# The isothermal premise in the Prigogine-Defay bound

**What I am checking.** The Prigogine-Defay ratio of a glass transition is

$$\Pi=\frac{\Delta C_p\,\Delta\kappa_T}{T\,V\,(\Delta\alpha)^2},\qquad \Pi\ge 1 .$$

Here $\Delta$ means liquid minus glass at the same $T$ and $p$, $C_p$ and $V$ are molar, and $\alpha$ and $\kappa_T$ are the volume expansivity and the isothermal compressibility. I want to know what happens to the bound if the compressibilities are read while the sample is still warm from its own compression. The premise under test is the subscript $T$.

## Where the premise enters

I describe the liquid by $G(T,p,\xi)$ with $n$ internal order parameters $\xi_i$. In the liquid they follow equilibrium, $\partial G/\partial\xi_i=0$. In the glass they are fixed at the equilibrium values of the chosen $T$ and $p$. I write

$$s_i=\left(\frac{\partial S}{\partial \xi_i}\right)_{T,p},\qquad v_i=\left(\frac{\partial V}{\partial \xi_i}\right)_{T,p},\qquad K_{ij}=\frac{\partial^2 G}{\partial\xi_i\,\partial\xi_j},$$

with $K$ positive definite. Differentiating the equilibrium condition gives

$$K\,d\xi = s\,dT - v\,dp. \tag{1}$$

The extra entropy and volume changes of the liquid are $s\cdot d\xi$ and $v\cdot d\xi$, so

$$\frac{\Delta C_p}{T}=s^{\mathsf T}K^{-1}s,\qquad V\Delta\alpha=s^{\mathsf T}K^{-1}v,\qquad V\Delta\kappa_T=v^{\mathsf T}K^{-1}v. \tag{2}$$

The third relation is the place I was looking for: it follows from (1) with $dT=0$. The pressure step may push on the order parameters through their volumes $v_i$, but not through their entropies $s_i$.

With (2),

$$\Pi=\frac{(s^{\mathsf T}K^{-1}s)(v^{\mathsf T}K^{-1}v)}{(s^{\mathsf T}K^{-1}v)^2}\ge 1$$

by the Cauchy-Schwarz inequality, provided $\Delta\alpha\neq0$. Equality holds if and only if $s$ and $v$ are parallel, which one order parameter satisfies trivially. For two parameters the excess is

$$\Pi-1=\frac{(s_1v_2-s_2v_1)^2}{\det K\,(s^{\mathsf T}K^{-1}v)^2}.$$

The same quantities are fluctuations. For Gaussian fluctuations at fixed $T$ and $p$, $\langle\delta\xi_i\,\delta\xi_j\rangle=k_BT\,(K^{-1})_{ij}$, with $G$ and the other extensive quantities taken for the whole sample. The parts of the entropy and volume fluctuations that freezing removes are $s\cdot\delta\xi$ and $v\cdot\delta\xi$. Their correlation coefficient $\rho$ therefore obeys $|\rho|=1/\sqrt{\Pi}$, and $\rho$ has the sign of $\Delta\alpha$.

## Dropping it

Now I let the pressure step change the temperature. For either state, with its own $C_p$ and $\alpha$,

$$dS=\frac{C_p}{T}\,dT-V\alpha\,dp .$$

If no heat leaves, $dS=0$ and $dT=(TV\alpha/C_p)\,dp$. If some heat has left by the time I read the volume, I write $dT=f\,(TV\alpha/C_p)\,dp$, where $f$ between 0 and 1 is the fraction of the adiabatic temperature change that remains, averaged over the sample. Inserting this in $dV=V\alpha\,dT-V\kappa_T\,dp$ gives the compressibility I would read:

$$\kappa_{\rm read}=\kappa_T-f\,\frac{TV\alpha^2}{C_p}. \tag{3}$$

For the liquid I need a step slow enough for $\xi$ to stay in equilibrium with the current $T$ and $p$. For the glass, $\xi$ must stay fixed. At $f=1$ equation (3) is the adiabatic compressibility $\kappa_S$.

Let $f_l$ and $f_g$ belong to the liquid and glass readings, and let $C_g$ and $\alpha_g$ be the glass values. Two dimensionless numbers then suffice:

$$c=\frac{\Delta C_p}{C_g},\qquad r=\frac{\alpha_g}{\Delta\alpha}.$$

Putting the difference of the two readings in place of $\Delta\kappa_T$, I get

$$\Pi_{\rm read}=\Pi-f_l\,\frac{c(1+r)^2}{1+c}+f_g\,c\,r^2. \tag{4}$$

The liquid term lowers the ratio and the glass term raises it. For equal fractions, $f_l=f_g=f$, the two combine to

$$\Pi_{\rm read}=\Pi-fD,\qquad D=1-\frac{(1-cr)^2}{1+c}. \tag{5}$$

So the correction is linear in $f$, and it does not depend on $\Pi$. For small $c$ at fixed $r$ its leading part is

$$D= c\,(1+2r)+O(c^2). \tag{6}$$

The difference between this leading term and $D$ is $c^2(1+r)^2/(1+c)$, which is positive for $c>0$ and $r\ge0$. In that range the first-order estimate is too large.

The lower bound moves with the ratio. In the fully adiabatic case it reads

$$\Pi_S\equiv\frac{\Delta C_p\,\Delta\kappa_S}{TV(\Delta\alpha)^2}\ \ge\ \frac{(1-cr)^2}{1+c}. \tag{7}$$

For $c>0$ and $r\ge0$ the right-hand side is below 1 whenever $r<(1+\sqrt{1+c})/c$. A value of $\Pi_S$ below 1 is then compatible with every premise of the derivation except the isothermal one.

**Check on a special point.** The bound (7) vanishes at $cr=1$. For one order parameter I can see why from (1). The force on $\xi$ during an adiabatic step in the glass is $s\,dT-v\,dp$ with $dT/dp=TV\alpha_g/C_g$. Since $v/s=TV\Delta\alpha/\Delta C_p$, the thermal and mechanical forces cancel when $\alpha_g/C_g=\Delta\alpha/\Delta C_p$, which is $cr=1$. The order parameter then has no reason to move, and liquid and glass have the same $\kappa_S$.

All three curves touch zero at $cr=1$ and climb back above the isothermal bound of 1 only at larger $cr$. They show the right-hand side of (7) against $cr$, with $c$ held at 1/2, 1 and 2. Away from the common zero, a larger $c$ at the same $cr$ gives a lower bound.

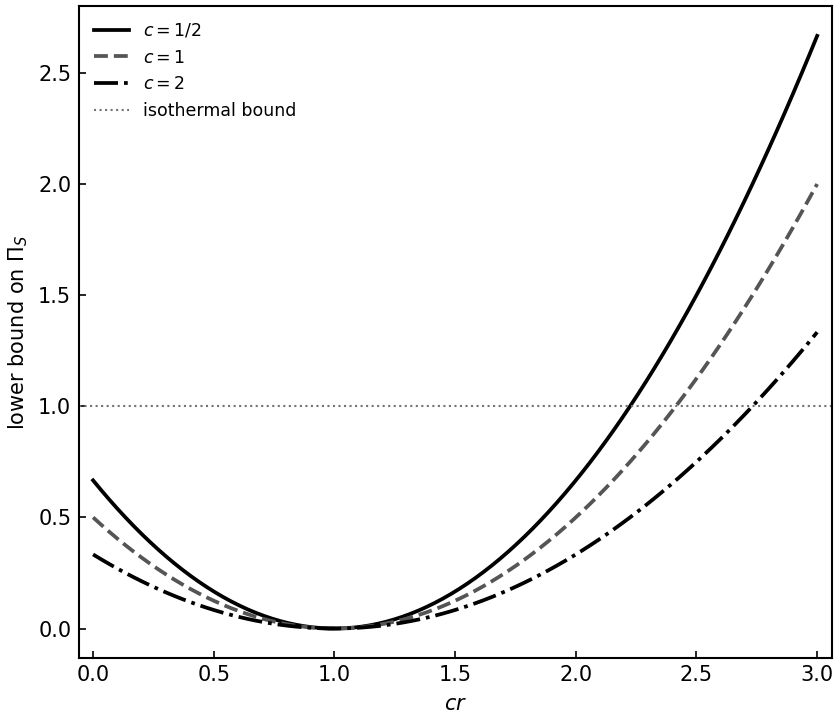

## Size in a boron oxide model

I take a bulk block of a model oxide dielectric glass of the B$_2$O$_3$ kind, freezing at 550 K. Its parameters are assumed, so the results below belong to the model.

| Assumed parameter | Value |
|---|---|
| $V$ | 40 cm³/mol |
| $C_g$ | 90 J/(mol K) |
| $\Delta C_p$ | 40 J/(mol K) |
| $\alpha_g$ | 5 × 10⁻⁵ K⁻¹ |
| $\Delta\alpha$ | 3.5 × 10⁻⁴ K⁻¹ |
| $\Delta\kappa_T$ | 0.3 GPa⁻¹ |

These give $c=$ 0.444, $r=$ 0.143 and an isothermal ratio $\Pi=$ 4.45.

First the cause. For an adiabatic step of 10 MPa, the linear formula gives a temperature rise of 0.677 K in the liquid and 0.122 K in the glass. The liquid warms more and also expands more per kelvin, so its reading suffers more.

Then the effect:

- The liquid term in (4) at $f_l=1$ is 0.402.
- The glass term at $f_g=1$ is 0.00907.
- Together they give $D=$ 0.393.
- The leading estimate (6) gives 0.571, which overshoots as derived.

The adiabatic ratio is therefore $\Pi_S=$ 4.06, a relative reduction of 8.82 percent. If I misread it as the isothermal ratio, I infer $|\rho|=$ 0.496 instead of 0.474. The parts of the entropy and volume fluctuations that freezing removes would look better correlated than they are.

The same absolute shift weighs more if one order parameter freezes. To see this I keep all assumed values except $\Delta\kappa_T$, which the condition $\Pi=1$ now fixes at 0.0674 GPa⁻¹. Equation (5) gives:

| Remaining fraction $f$ | Reading, one parameter | Reading, model above |
|---|---|---|
| 0 | 1 | 4.45 |
| 1/4 | 0.902 | 4.35 |
| 1/2 | 0.804 | 4.26 |
| 1 | 0.607 | 4.06 |

In the last row the one-parameter glass would return a "correlation coefficient" of 1.28. No correlation coefficient can exceed 1, so here the misuse exposes itself. In the other column it does not.

There is also a quieter trap. Suppose I read $\Pi_S=1$ with these values of $c$ and $r$. It looks like one order parameter, but (5) gives $\Pi=$ 1.39 and $|\rho|=$ 0.847. Equality in the uncorrected bound is no evidence for perfect correlation.

To keep the shift of $\Pi$ down to 0.01, with equal fractions in both readings, I need $f$ no larger than 0.0255.

## Can the adiabatic data be rescued?

Yes, if the other two jumps are changed as well. At fixed $S$ and $p$ the natural potential is $H(S,p)$, whose second derivatives are

$$H_{SS}=\frac{T}{C_p},\qquad H_{Sp}=\frac{TV\alpha}{C_p},\qquad H_{pp}=-V\kappa_S .$$

This suggests the ratio

$$\Pi_H=\frac{-\Delta(1/C_p)\,\Delta\kappa_S}{TV\,[\Delta(\alpha/C_p)]^2}.$$

I reduce it to quantities already in hand:

$$-\Delta\!\left(\frac1{C_p}\right)=\frac{\Delta C_p}{C_g^2(1+c)},\qquad \Delta\!\left(\frac{\alpha}{C_p}\right)=\frac{\Delta\alpha\,(1-cr)}{C_g(1+c)} .$$

Hence, for $cr\neq1$,

$$\Pi_H=\frac{1+c}{(1-cr)^2}\,\Pi_S
=1+\frac{1+c}{(1-cr)^2}\,(\Pi-1). \tag{8}$$

The bound is back at 1, and equality again means $\Pi=1$. For the model I get $\Pi_H=$ 6.69. It differs from $\Pi=$ 4.45 because it compares responses at fixed entropy, so $1/\sqrt{\Pi_H}$ must not be used as the $|\rho|$ defined above.

**What I keep from this.** The number 1 in the bound belongs to a matched set of jumps: $(C_p,\alpha,\kappa_T)$, or $(1/C_p,\alpha/C_p,\kappa_S)$. If I mix the first set with $\kappa_S$, I must compare with $(1-cr)^2/(1+c)$, which is 0.607 for this model, or add $D$ before I say anything about the number of order parameters.